# Depolarisation ratio of a general Raman tensor: when is it ∞, 1/3 or 1/8?

## Question

I can derive the bound $\rho\le 3/4$ for a symmetric Raman tensor, but not the depolarisation ratio of a general one. How is it obtained, and under which conditions does it become $\infty$, $1/3$ or $1/8$? Does time reversal forbid an antisymmetric part away from resonance? I am interested in the electronic Raman lines of Ce³⁺ in LuPO₄, so a worked model of such a centre would help.

## Answer

### 1. Premises

- The centres are identical, randomly oriented and independent, so their intensities add. The surrounding medium leaves the polarisation unchanged.
- The light couples through the electric dipole operator $\mathbf d$, treated in second order.
- There is no magnetic field. The Hamiltonian and $\mathbf d$ commute with the antiunitary time-reversal operator $\Theta$.
- The incident light is linearly polarised along the real unit vector $\mathbf e$ and is observed at right angles to $\mathbf e$. The analyser $\mathbf e'$ is parallel or perpendicular to $\mathbf e$, and $\rho=I_\perp/I_\parallel$.
- The states of the initial level are equally populated, and those of the final level are unresolved.

For a transition $a\to b$ at incident photon energy $\hbar\omega$, the amplitude is proportional to $\sum_{jk}e'_j\alpha_{jk}e_k$, with the Kramers–Heisenberg tensor

$$\alpha_{jk}=\sum_n\left[\frac{\langle b|d_j|n\rangle\langle n|d_k|a\rangle}{E_n-E_a-\hbar\omega}+\frac{\langle b|d_k|n\rangle\langle n|d_j|a\rangle}{E_n-E_b+\hbar\omega}\right].\tag{1}$$

At resonance the vanishing denominator is given an imaginary part, the level width. The tensor may be complex and need not be symmetric.

### 2. The three invariants

Split $\alpha$ into isotropic, antisymmetric and traceless symmetric parts:

$$\alpha^{(0)}_{jk}=\tfrac13\delta_{jk}\operatorname{tr}\alpha,\qquad \alpha^{(1)}_{jk}=\tfrac12(\alpha_{jk}-\alpha_{kj}),\qquad \alpha^{(2)}_{jk}=\tfrac12(\alpha_{jk}+\alpha_{kj})-\alpha^{(0)}_{jk}.$$

Rotations do not mix these parts and preserve their norms, so

$$G_K=\sum_{jk}\big|\alpha^{(K)}_{jk}\big|^2,\qquad K=0,1,2,$$

are invariants. The parts are mutually orthogonal, and transposition reverses the sign of $\alpha^{(1)}$ while leaving the other two unchanged. Hence

$$|\operatorname{tr}\alpha|^2=3G_0,\qquad \sum_{jk}\alpha_{jk}\alpha_{jk}^*=G_0+G_1+G_2,\qquad \sum_{jk}\alpha_{jk}\alpha_{kj}^*=G_0-G_1+G_2.\tag{2}$$

### 3. The orientational average

Averaging over orientations of the centre is equivalent to holding it fixed and rotating the polarisation vectors together. Isotropy and symmetry in the indices fix the form of the moments of $\mathbf e$, and $\mathbf e\cdot\mathbf e=1$ fixes their coefficients:

$$\langle e_je_k\rangle=\tfrac13\delta_{jk},\qquad \langle e_je_ke_re_s\rangle=\tfrac1{15}(\delta_{jk}\delta_{rs}+\delta_{jr}\delta_{ks}+\delta_{js}\delta_{kr}).$$

Contracting the fourth moment with $\alpha_{jk}\alpha^*_{rs}$ produces each quantity in (2) once. With a common intensity factor omitted,

$$I_\parallel=\big\langle|\mathbf e\cdot\alpha\mathbf e|^2\big\rangle=\frac{3G_0+(G_0+G_1+G_2)+(G_0-G_1+G_2)}{15}=\frac{10G_0+4G_2}{30}.$$

Now complete $\mathbf e$ to an orthonormal triad. The squared moduli of the three components of $\alpha\mathbf e$ add up to $|\alpha\mathbf e|^2$. The two perpendicular components have equal averages, because a rotation about $\mathbf e$ carries one direction into the other. The second moment then gives

$$I_\parallel+2I_\perp=\frac{G_0+G_1+G_2}{3},\qquad\text{so}\qquad I_\perp=\frac{5G_1+3G_2}{30}.$$

The ratio is

$$\boxed{\rho=\frac{5G_1+3G_2}{10G_0+4G_2}}\tag{3}$$

For degenerate levels the intensities add, so each $G_K$ is summed over final states and averaged over initial states before the ratio is formed. Since

$$\rho-\frac34=\frac{5(2G_1-3G_0)}{4(5G_0+2G_2)},$$

a symmetric tensor has $\rho\le3/4$, and $\rho>3/4$ requires an antisymmetric part.

### 4. The three special values

**Purely antisymmetric scattering.** If $G_0=G_2=0$ and $G_1>0$, then $I_\parallel=0$ while $I_\perp=G_1/6$, so $\rho=\infty$.

Symmetry can enforce this. The antisymmetric part transforms like an axial vector, and the symmetric part like the quadratic functions of $x,y,z$. In $D_{2d}$ these span $A_2+E$ and $2A_1+B_1+B_2+E$ respectively. An $A_1\to A_2$ transition therefore has $\alpha_{xy}=-\alpha_{yx}$ and all other components zero.

**Resonance with one nondegenerate state.** Let $a$, $b$ and $n$ be nondegenerate, and keep the single resonant term of (1):

$$\alpha_{jk}\propto u_jv_k,\qquad \mathbf u=\langle b|\mathbf d|n\rangle,\qquad \mathbf v=\langle n|\mathbf d|a\rangle.$$

Each nondegenerate state can be phased so that $\Theta$ leaves it unchanged, which makes $\mathbf u$ and $\mathbf v$ real. Normalise both, and let $\theta$ be the angle between them. The three quantities in (2) are then $\cos^2\theta$, $1$ and $\cos^2\theta$, so

$$G_0=\frac{\cos^2\theta}{3},\qquad G_1=\frac{\sin^2\theta}{2},\qquad G_2=\frac{3+\cos^2\theta}{6},\qquad \rho=\frac{2-\cos^2\theta}{1+2\cos^2\theta}.$$

Thus **$\rho=1/3$ for parallel transition dipoles**, whereas perpendicular ones give $\rho=2$.

The dipoles are parallel for $b=a$. They are also parallel for a vibrational line in the Condon approximation, where each is the same electronic dipole times a vibrational overlap. Summing over the vibrational levels of the resonant electronic state then changes the scalar prefactor, which cancels in $\rho$.

**Resonance with a planar E state.** Keep the resonant terms of a degenerate pair $|x\rangle,|y\rangle$ transforming as $(x,y)$, the $E$ representation of $D_{2d}$. Let both $a$ and $b$ be totally symmetric.

The component $d_z$ belongs to $B_2$ and cannot connect $A_1$ with $E$. Schur's lemma gives $\langle x|d_x|a\rangle=\langle y|d_y|a\rangle$ with vanishing cross elements, and likewise for $b$. Summing over the pair gives $\alpha\propto\operatorname{diag}(1,1,0)$, so

$$G_0=\tfrac43,\qquad G_1=0,\qquad G_2=\tfrac23,\qquad \rho=\frac{2}{40/3+8/3}=\frac18.$$

### 5. Time reversal and Rayleigh scattering

Consider elastic scattering within one level, off resonance, so that the denominators are real. Let $P$ project on that level and $P_n$ on an intermediate level lying $\Delta_n$ above it. Define $W^n_{jk}=Pd_jP_nd_kP$.

As operators on the level, the symmetric and antisymmetric parts of (1) are

$$\alpha^S_{jk}=\sum_n\frac{\Delta_n\,(W^n_{jk}+W^n_{kj})}{\Delta_n^2-(\hbar\omega)^2},\qquad \alpha^A_{jk}=\sum_n\frac{\hbar\omega\,(W^n_{jk}-W^n_{kj})}{\Delta_n^2-(\hbar\omega)^2}.$$

Because $(W^n_{jk})^\dagger=W^n_{kj}$, each $\alpha^S_{jk}$ is Hermitian and each $\alpha^A_{jk}$ is anti-Hermitian. Both commute with $\Theta$, since the projectors and $\mathbf d$ do.

Antiunitarity means $\langle\phi|\chi\rangle=\langle\Theta\chi|\Theta\phi\rangle$. Any $X$ commuting with $\Theta$ therefore obeys $\langle\phi|X|\chi\rangle=\langle\Theta\chi|X^\dagger|\Theta\phi\rangle$, and so

$$\langle\phi|\alpha^S_{jk}|\chi\rangle=\langle\Theta\chi|\alpha^S_{jk}|\Theta\phi\rangle,\qquad \langle\phi|\alpha^A_{jk}|\chi\rangle=-\langle\Theta\chi|\alpha^A_{jk}|\Theta\phi\rangle.\tag{4}$$

For a nondegenerate state, $\Theta\psi$ equals $\psi$ up to a phase. Setting $\phi=\chi=\psi$ makes the element of $\alpha^A$ equal to its own negative, so it vanishes. **Off-resonance antisymmetric Rayleigh scattering therefore requires a degenerate level**, whether the degeneracy comes from spin or from orbital motion.

For a Kramers doublet $\psi,\Theta\psi$, where $\Theta^2=-1$, equation (4) has two consequences:

- The diagonal elements of $\alpha^A$ are opposite in the two states. They cancel in the mean amplitude but add in $G_1$.
- With $\phi=\Theta\psi$ and $\chi=\psi$, the element of $\alpha^S$ equals its own negative, while that of $\alpha^A$ is unconstrained. The transition $\psi\to\Theta\psi$ is purely antisymmetric.

### 6. Illustration: a model Ce³⁺ centre

The following level scheme and parameters are assumed, so the results belong to the model and are not data for Ce³⁺ in LuPO₄.

- One $4f$ electron has its $J=7/2$ level an assumed 0.3 eV above $J=5/2$.
- A weak axial field separates the doublets $|J,\pm M\rangle$. Its mixing of $J$ and its shifts of the denominators are omitted.
- The populated doublet is $|5/2,\pm1/2\rangle$, and the axes of the centres are randomly oriented.
- The intermediate states are the ten $5d$ spin-orbitals, at an assumed common energy $\Delta$ = 5 eV above the ground doublet.

The photon energy is 2.4 eV.

**The tensor.** The sum over intermediate states reduces to $T_{jk}=\hat r_jP_d\hat r_k$ acting within $l=3$, where $\hat{\mathbf r}$ is the radial unit vector and $P_d$ projects on $l=2$. By the Wigner–Eckart theorem its three parts are proportional to $\delta_{jk}$, $\epsilon_{jks}L_s$ (summed over $s$) and

$$Q_{jk}=\tfrac12(L_jL_k+L_kL_j)-4\delta_{jk},$$

with $\mathbf L$ in units of $\hbar$.

The spherical-harmonic element $|\langle2,m|\hat r_z|3,m\rangle|^2=(9-m^2)/35$ fixes the symmetric part as $(5\delta_{jk}-Q_{jk})/35$. Write the antisymmetric part as $i\lambda\epsilon_{jks}L_s$. The state $(\hat r_x+i\hat r_y)|3,3\rangle$ has $m=4$ and hence no $l=2$ component, so in $|3,3\rangle$

$$0=\langle T_{xx}+T_{yy}+i(T_{xy}-T_{yx})\rangle=\tfrac{15}{35}-6\lambda,\qquad \lambda=\tfrac1{14}.$$

For a Raman shift $E=E_b-E_a$, equation (1) becomes

$$\alpha_{jk}\propto\frac{T_{jk}}{\Delta-\hbar\omega}+\frac{T_{kj}}{\Delta-E+\hbar\omega}\propto5\delta_{jk}-Q_{jk}+\frac{5i}{2}\,\eta\,\epsilon_{jks}L_s,\qquad \eta=\frac{2\hbar\omega-E}{2\Delta-E}.$$

Here $\eta$ is the difference of the two reciprocal denominators divided by their sum. It equals 0.480 for final states with $J=5/2$ and 0.464 for $J=7/2$.

**The invariants.** Time reversal makes both ground states give the same sums over a final doublet. Take $a=|5/2,1/2\rangle$ and define

$$p=\sum_{b,s}|\langle b|L_s|a\rangle|^2,\qquad q=\sum_{b,j,k}|\langle b|Q_{jk}|a\rangle|^2.$$

Then $G_1=\tfrac{25}{2}\eta^2p$ and $G_2=q$. The isotropic term gives $G_0=75$ for the elastic line and, by orthogonality of the states, $G_0=0$ for the others. Equation (3) gives

$$\rho_{\rm elastic}=\frac{\tfrac{125}{2}\eta^2p+3q}{750+4q},\qquad \rho_{\rm Raman}=\frac34+\frac{125}{8}\,\eta^2\,\frac pq.$$

The matrix elements follow from $L_\pm|m\rangle=\sqrt{12-m(m\pm1)}\,|m\pm1\rangle$ and the coupled states

$$|\tfrac72,M\rangle=c_+|M-\tfrac12,\uparrow\rangle+c_-|M+\tfrac12,\downarrow\rangle,\qquad |\tfrac52,M\rangle=-c_-|M-\tfrac12,\uparrow\rangle+c_+|M+\tfrac12,\downarrow\rangle,$$

where $c_\pm=\sqrt{(7\pm2M)/14}$.

| Final doublet $J,\ \pm M$ | $p$ | $q$ | $\rho$ |
|---|---|---|---|
| $5/2,\ \pm1/2$ (elastic) | 6.20 | 17.6 | 0.173 |
| $5/2,\ \pm3/2$ | 5.22 | 43.0 | 1.19 |
| $5/2,\ \pm5/2$ | 0 | 16.5 | 3/4 |
| $7/2,\ \pm1/2$ | 0.367 | 3.37 | 1.12 |
| $7/2,\ \pm3/2$ | 0.204 | 4.59 | 0.899 |
| $7/2,\ \pm5/2$ | 0 | 4.90 | 3/4 |

The line to $|7/2,\pm7/2\rangle$ is absent, because it needs $M$ to change by at least 3, beyond the reach of a rank-2 tensor. The lines to $M=\pm5/2$ need a change of at least 2, which $\mathbf L$ cannot supply, so they have $\rho=3/4$. The other three Raman lines exceed $3/4$ although the excitation is off resonance.

The plot below shows $\rho$ for the lines of the model against the photon energy, with $\Delta$ = 5 eV and the $J=7/2$ level held 0.3 eV above $J=5/2$. As $\hbar\omega$ increases, these three Raman lines rise above $3/4$ by an amount proportional to $\eta^2$, while the lines to $M=\pm5/2$ stay at $3/4$. The elastic line rises too, but its isotropic part keeps it well below $3/4$.

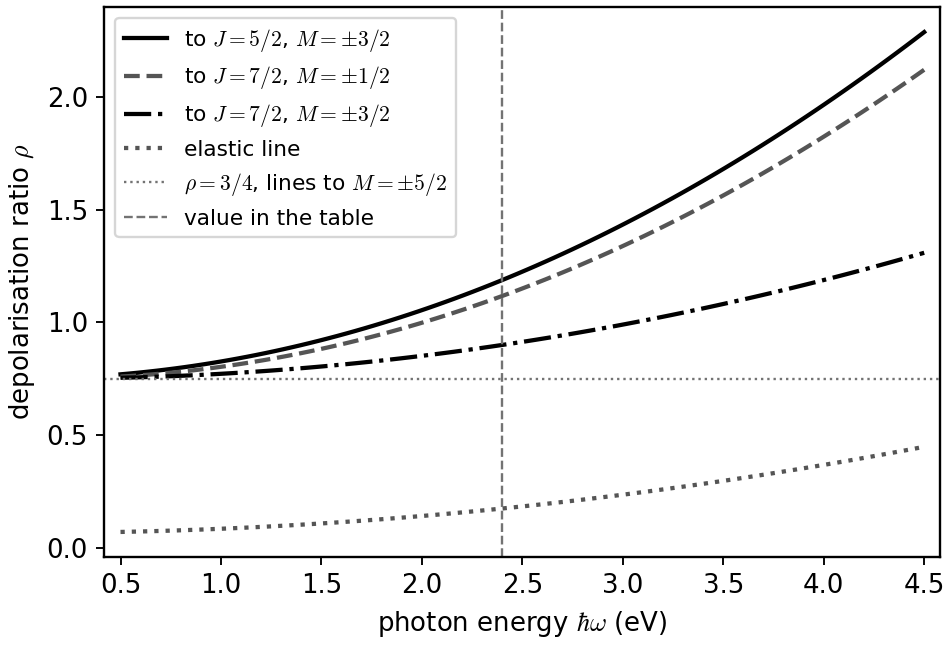

Within the elastic line, the transition $M=1/2\to-1/2$ contributes 5.88 to $p$ and nothing to $G_0$ or $G_2$. Taken by itself it has $\rho=\infty$, as equation (4) requires for a transition between Kramers partners.